The barrier that holds back electrons in a switched-off transistor has a position, which belongs to a map of the potential, and a sensitivity to the drain voltage, which shows up in the current. In a short channel, one can be obtained from the other. The figure shows this for an idealised double-gate transistor with a 25 nm channel, calculated from electrostatics with negligible mobile charge and contacts at fixed potentials. $V_s$ is the source potential measured from the value that the gates would impose on a very long channel, and $V_D$ is the drain voltage. The two cases have different gate voltages, chosen with $V_D$ so that both barrier tops lie equally far below the long-channel level.

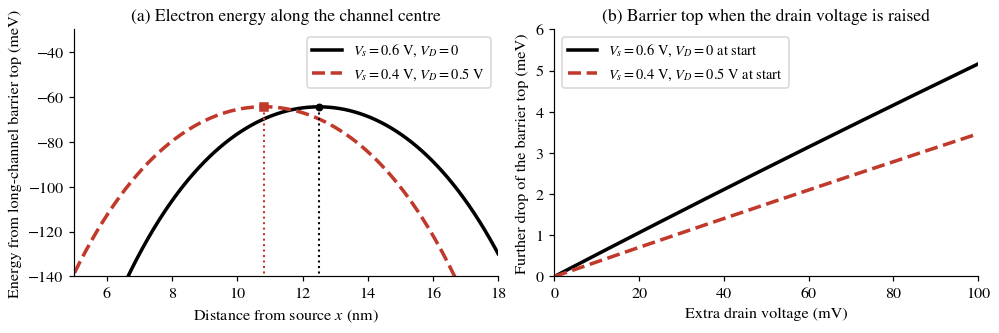

Each contact lowers the electron energy in the channel by an amount that fades with distance over the same decay length $\lambda$. Around a top at $x_m$, the two tails add up to a lowering proportional to $\cosh[(x-x_m)/\lambda]$. This makes the curves in panel (a) a ruler for $\lambda$. Follow the black curve from its top towards the drain until its depth below zero has doubled, close to the right edge of the panel. Since $\cosh 1.32 \approx 2$, the horizontal distance covered is $1.32\,\lambda$, which gives $\lambda \approx 4.2$ nm.

Now raise the drain voltage slightly, with the gate voltage fixed. The drain's tail grows everywhere in proportion, but the barrier top feels only the part that reaches it. The top also shifts a little, yet because the curve is flat there, the shift does not change its energy to first order. The response therefore carries the factor $e^{-(L-x_m)/\lambda}$, where $L$ is the channel length, and for the two cases

$$\frac{\text{response}_{\text{black}}}{\text{response}_{\text{red}}} \approx e^{\Delta x/\lambda},$$

with $\Delta x$ the distance between the two tops. The dotted lines in panel (a) are about 1.7 nm apart, so the ratio should be $e^{1.7/4.2} \approx 1.5$. Panel (b) tests this: divide the heights that the two lines reach at its right edge.

The argument also runs backwards. Suppose that electrons cross the barrier by thermal energy alone, from both sides. The flow from the drain is $e^{-qV_D/kT}$ times that from the source, so dividing the measured current by $1-e^{-qV_D/kT}$ gives the source flow alone. This quotient keeps a finite limit at $V_D=0$, where the black case starts and the current itself vanishes. Its logarithm rises by the drop of the barrier top divided by $kT$. At one temperature, the ratio of two such rises, for the same small drain step, is then the ratio of the responses. The logarithm of that ratio, multiplied by $\lambda$, is the distance between the tops. An electrical measurement can thus locate one barrier top relative to another, as long as both lie several decay lengths from the contacts.